# Diffusive erasure of an injector pattern

## Question

An injector plate feeds tetraethoxysilane (TEOS) and ozone through alternating, adjoining slots. The pattern repeats every 10 mm, and this repeat distance, from one TEOS slot to the next, is called the pitch $\Lambda$. Each pitch holds one TEOS slot and one ozone slot, both of width $\Lambda/2$. The gas moves away from the plate at the uniform speed $V$.

(a) Derive the equation for the amplitude of a lateral concentration ripple. [5 marks]

(b) Solve it for the decay rate $a$ with distance from the injector. [5 marks]

(c) Find bounds on $a$ and its dependence on speed, diffusivity, pitch and pressure. [5 marks]

(d) Find the contrast left by the slot pattern at depth $z$. [4 marks]

(e) Repeat (d) for an injector that prescribes the flux instead of the concentration. [2 marks]

(f) Evaluate the contrast of both reactants at a depth of 15 mm for $V$ = 0.1 m/s, and the depth at which each contrast has fallen to 0.01. [4 marks]

## Premises and conventions

1. The coordinate $z$ runs from the injector plane, $z=0$, in the direction of flow. The coordinate $x$ runs across the slots, with $x=0$ at the centre of a TEOS slot. The slots are long, so nothing depends on the third coordinate.
2. The flow is steady, with velocity $V>0$ along $z$ everywhere. Temperature and total gas density are uniform.
3. Each reactant is dilute in a common carrier gas and follows Fick's law with its own constant diffusivity $D$.
4. No reaction takes place in the gas.
5. Reflection from the wafer is neglected: the gas column is continued to $z\to\infty$, and the wafer position enters as the depth at which the ripple is read.
6. The concentration $c(x,z)$ is bounded and has period $\Lambda$ in $x$.
7. In parts (a) to (d) the injector prescribes the concentration at $z=0$.

## (a) Equation for the ripple amplitude

The molar flux of a dilute reactant is the sum of convection and diffusion:

$$
N_x=-D\,\frac{\partial c}{\partial x},\qquad
N_z=Vc-D\,\frac{\partial c}{\partial z}.
$$

In a steady state without reaction, the divergence of this flux is zero. Since $V$ and $D$ are constants,

$$
V\frac{\partial c}{\partial z}=D\left(\frac{\partial^2 c}{\partial x^2}+\frac{\partial^2 c}{\partial z^2}\right).
\tag{1}
$$

A function of period $\Lambda$ contains the wavenumbers

$$
q_n=\frac{2\pi n}{\Lambda},\qquad n=1,2,3,\dots
$$

The amplitude of the cosine ripple with wavenumber $q_n$ is the Fourier coefficient

$$
C_n(z)=\frac{2}{\Lambda}\int_{-\Lambda/2}^{\Lambda/2}c(x,z)\cos(q_nx)\,dx .
$$

To obtain its equation, multiply (1) by $(2/\Lambda)\cos(q_nx)$ and integrate over one period. The derivatives with respect to $z$ pass outside the integral. The lateral term needs two integrations by parts. The first gives

$$
\int_{-\Lambda/2}^{\Lambda/2}\frac{\partial^2c}{\partial x^2}\cos(q_nx)\,dx
=\left[\frac{\partial c}{\partial x}\cos(q_nx)\right]_{-\Lambda/2}^{\Lambda/2}
+q_n\int_{-\Lambda/2}^{\Lambda/2}\frac{\partial c}{\partial x}\sin(q_nx)\,dx .
$$

The bracket vanishes because both of its factors have period $\Lambda$. The second integration gives

$$
q_n\int_{-\Lambda/2}^{\Lambda/2}\frac{\partial c}{\partial x}\sin(q_nx)\,dx
=q_n\Big[c\,\sin(q_nx)\Big]_{-\Lambda/2}^{\Lambda/2}
-q_n^2\int_{-\Lambda/2}^{\Lambda/2}c\cos(q_nx)\,dx ,
$$

and this bracket vanishes for the same reason. What remains is an ordinary differential equation for each ripple:

$$
\frac{d^2C_n}{dz^2}-\frac{V}{D}\frac{dC_n}{dz}-q_n^2C_n=0 .
\tag{2}
$$

The sine coefficients obey the same equation, by the same steps with sine and cosine exchanged. Ripples of different wavenumber are therefore independent of each other.

The mean concentration $\bar c$ over a period follows from integrating (1) with the weight $1/\Lambda$. The lateral term then integrates to zero, so that

$$
\frac{d^2\bar c}{dz^2}=\frac{V}{D}\frac{d\bar c}{dz},
\qquad
\bar c(z)=K_1+K_2e^{Vz/D}.
$$

Boundedness requires $K_2=0$. The mean is thus the same at every depth, and the ripple decays about a constant level.

## (b) Decay rate

Drop the index and write $q$ for the wavenumber. The trial function $C=e^{-\lambda z}$ in (2) gives

$$
\lambda^2+\frac{V}{D}\lambda-q^2=0 .
\tag{3}
$$

With the abbreviation

$$
s=\sqrt{\frac{V^2}{4D^2}+q^2},
$$

the two roots are

$$
\lambda_1=s-\frac{V}{2D},\qquad \lambda_2=-\left(s+\frac{V}{2D}\right).
$$

Because $q>0$, $s$ exceeds $V/(2D)$. Hence $\lambda_1$ is positive and $\lambda_2$ is negative. The roots are distinct, so the general solution of (2) is

$$
C(z)=A\,e^{-\lambda_1z}+B\,e^{|\lambda_2|z}.
$$

The second term grows without limit. A bounded concentration has bounded Fourier coefficients, so $B=0$. The value at the injector fixes $A=C(0)$. The result is

$$
\boxed{\,C(z)=C(0)\,e^{-az},\qquad
a=\sqrt{\frac{V^2}{4D^2}+q^2}-\frac{V}{2D}\,}
\tag{4}
$$

Equation (3) with $\lambda=a$ can be read as a balance. Multiplied by $D$, it becomes

$$
Va+Da^2=Dq^2 .
$$

Per unit of ripple amplitude, the right side is the rate at which lateral diffusion removes the ripple. The left side is the rate at which convection and axial diffusion resupply it from the injector.

## (c) Bounds and dependences

**Form without a difference.** Multiply and divide $a$ by $s+V/(2D)$. The numerator becomes $s^2-V^2/(4D^2)=q^2$, so

$$
a=\frac{q^2}{s+V/(2D)} .
\tag{5}
$$

**Bounds.** For $V>0$ the denominator of (5) exceeds $q$, since $s>q$. For $q>0$ it also exceeds $V/D$, since $s>V/(2D)$. Therefore

$$
a<q\qquad\text{and}\qquad a<\frac{Dq^2}{V}.
\tag{6}
$$

Each bound is a limit of (5):

$$
a\to q\quad (V\to0),\qquad
\frac{a}{q^2}\to\frac{D}{V}\quad (q\to0).
$$

The second bound is the decay rate found when axial diffusion is dropped from (2), which leaves $V\,dC/dz=-Dq^2C$. In that case the exponent at depth $z$ is $Dq^2$ times the transit time $z/V$. Inequality (6) shows that axial diffusion lowers the decay rate per unit depth.

The full decay rate (4) is compared with its two bounds (6), all divided by $q$ and plotted against $V/(Dq)$, so that no other parameter remains to be fixed. It follows the bound $q$ in slow flow and the bound $Dq^2/V$ in fast flow. The two bounds cross at $V=Dq$, where the full result is only 0.618 of either.

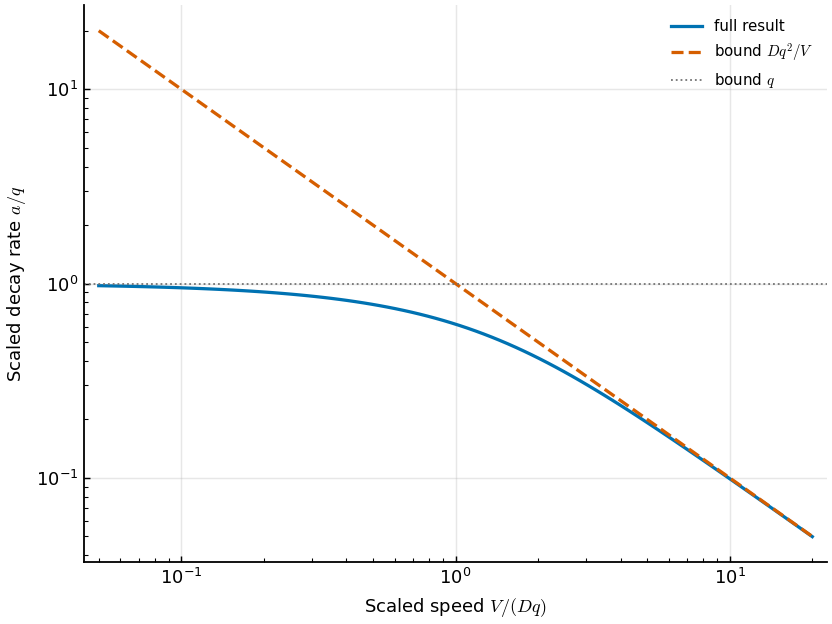

**Speed, diffusivity and wavenumber.** Differentiation of (4) gives

$$
\frac{\partial a}{\partial V}=\frac{V}{4D^2s}-\frac{1}{2D}=-\frac{a}{2Ds},\qquad
\frac{\partial a}{\partial D}=\frac{aV}{2D^2s},\qquad
\frac{\partial a}{\partial q}=\frac{q}{s}.
$$

The first derivative is negative and the other two are positive. Faster downflow preserves the pattern to greater depth. Higher diffusivity and finer pitch erase it sooner.

**Halving the pitch.** This replaces $q$ by $2q$. Let $b(q)=s+V/(2D)$ be the denominator of (5). Then

$$
\frac{a(2q)}{a(q)}=\frac{4\,b(q)}{b(2q)} .
$$

The function $b$ increases with $q$, so $b(2q)>b(q)$. Also,

$$
b(2q)=\sqrt{\frac{V^2}{4D^2}+4q^2}+\frac{V}{2D}
<2\sqrt{\frac{V^2}{4D^2}+q^2}+\frac{V}{D}=2b(q).
$$

Halving the pitch therefore multiplies the decay rate by a factor between 2 and 4.

**Pressure.** Let the temperature, the composition and the total molar flux $G$ be fixed, and let the gas be ideal. Its molar density is $P/(RT)$, so $V=GRT/P$. In the Chapman–Enskog theory of a dilute gas, $D$ is also proportional to $1/P$ at fixed temperature. The ratio $V/D$ is then independent of pressure. Since (4) contains $V$ and $D$ through this ratio alone, a change of pressure at fixed molar flux leaves $a$ unchanged.

## (d) Contrast of the slot pattern

Let $c_s$ be the TEOS concentration supplied in its slots. At the injector,

$$
c(x,0)=\begin{cases}c_s,&|x|<\Lambda/4\\ 0,&\Lambda/4<|x|<\Lambda/2.\end{cases}
$$

The mean is $\bar c=c_s/2$. The profile is even in $x$, so its sine coefficients vanish. Its cosine coefficients are

$$
C_n(0)=\frac{2c_s}{\Lambda}\int_{-\Lambda/4}^{\Lambda/4}\cos(q_nx)\,dx
=\frac{4c_s}{\Lambda q_n}\sin\frac{q_n\Lambda}{4}
=\frac{2c_s}{n\pi}\sin\frac{n\pi}{2}.
$$

They are zero for even $n$. Let $a_n$ be the decay rate (4) at $q=q_n$. By (4), each remaining coefficient is multiplied by $e^{-a_nz}$:

$$
\frac{c(x,z)}{\bar c}=1+\sum_{n=1,3,5,\dots}\frac{4}{n\pi}\sin\frac{n\pi}{2}\;e^{-a_nz}\cos(q_nx).
\tag{7}
$$

Define the contrast as half the difference between the concentrations below a TEOS slot centre and below an ozone slot centre, divided by the mean:

$$
r(z)=\frac{c(0,z)-c(\Lambda/2,z)}{2\bar c}.
$$

For odd $n$, $\cos(q_n\Lambda/2)=\cos(n\pi)=-1$. Substitution of (7) then gives

$$
r(z)=\frac4\pi\left(e^{-a_1z}-\frac13e^{-a_3z}+\frac15e^{-a_5z}-\dots\right).
\tag{8}
$$

Since $a$ increases with $q$, the terms fall steadily in magnitude while their signs alternate. The alternating-series theorem places the sum between its first two partial sums:

$$
\frac4\pi\left(e^{-a_1z}-\frac13e^{-a_3z}\right)<r(z)<\frac4\pi e^{-a_1z}.
\tag{9}
$$

The ozone profile is the same square wave shifted by $\Lambda/2$. Its contrast, counted as positive below the ozone slots, is (8) with the diffusivity of ozone.

By the upper bound in (9), the contrast is below a chosen value $\varepsilon$, with $0<\varepsilon<4/\pi$, at the depth

$$
z_\varepsilon=\frac1{a_1}\ln\frac{4}{\pi\varepsilon}.
\tag{10}
$$

## (e) Injector with prescribed flux

Now let the injector prescribe $N_z(x,0)$, equal to $Vc_s$ over the TEOS slots and zero over the ozone slots. Equation (2) and the boundedness argument are unaffected, so the decay rate is again $a_n$. The amplitude at $z=0$ changes. For a ripple $C_ne^{-a_nz}$, the amplitude of the axial flux at the injector is

$$
J_n=VC_n(0)-D\left.\frac{dC_n}{dz}\right|_{z=0}=(V+Da_n)\,C_n(0).
$$

For the mean, $J_0=V\bar c$. Division gives

$$
\frac{C_n(0)}{\bar c}=\frac{J_n}{J_0}\,w_n,\qquad w_n=\frac{V}{V+Da_n}<1 .
\tag{11}
$$

The flux has the square-wave profile of part (d), so $J_n/J_0=(4/n\pi)\sin(n\pi/2)$. Each term of (7) and (8) is thus multiplied by its factor $w_n$. These factors decrease with $n$, so the bounds in (9) carry over with the same factors. Prescribing the flux lowers the initial contrast and leaves the decay rate as it was.

## (f) Numerical illustration

The diffusivities in the carrier gas are assumed model parameters: 0.5 cm²/s for TEOS and 1.2 cm²/s for ozone. The results below belong to this model.

The fundamental wavenumber is

$$
q_1=\frac{2\pi}{\Lambda},
$$

which equals 628 m⁻¹ for a pitch of 10 mm. For TEOS, $V/(2D)$ is 1000 m⁻¹ and the root $s$ is 1181 m⁻¹. For ozone, the corresponding values are 417 m⁻¹ and 753.9 m⁻¹. Equations (4), (8), (10) and (11) then give the following table, with the depth set to 15 mm where a depth is needed.

| Quantity | TEOS | Ozone |
|---|---:|---:|
| Decay rate $a_1$ (m⁻¹) | 181 | 337 |
| Bound $Dq_1^2/V$ (m⁻¹) | 197 | 474 |
| Attenuation $e^{-a_1z}$ | 0.0662 | 0.00635 |
| Contrast $r$, prescribed concentration | 0.0843 | 0.00809 |
| Contrast $r$, prescribed flux | 0.0773 | 0.00576 |
| Depth $z_\varepsilon$ (mm), prescribed concentration | 26.8 | 14.4 |

The contrasts use the first term of (8). At this depth the ratio of the third harmonic to the first is 2.1 × 10⁻⁷ for TEOS and 7.2 × 10⁻⁹ for ozone with prescribed concentration. By (9), these ratios bound the relative error of the truncation. With prescribed flux the ratios are smaller still, because $w_3<w_1$.

At 15 mm the ozone contrast is below the target of 0.01, while the TEOS contrast is above it. This holds for both injector conditions. The more slowly diffusing reactant sets the required depth: with prescribed concentration, the TEOS pattern needs 26.8 mm of uniform downflow to reach the target.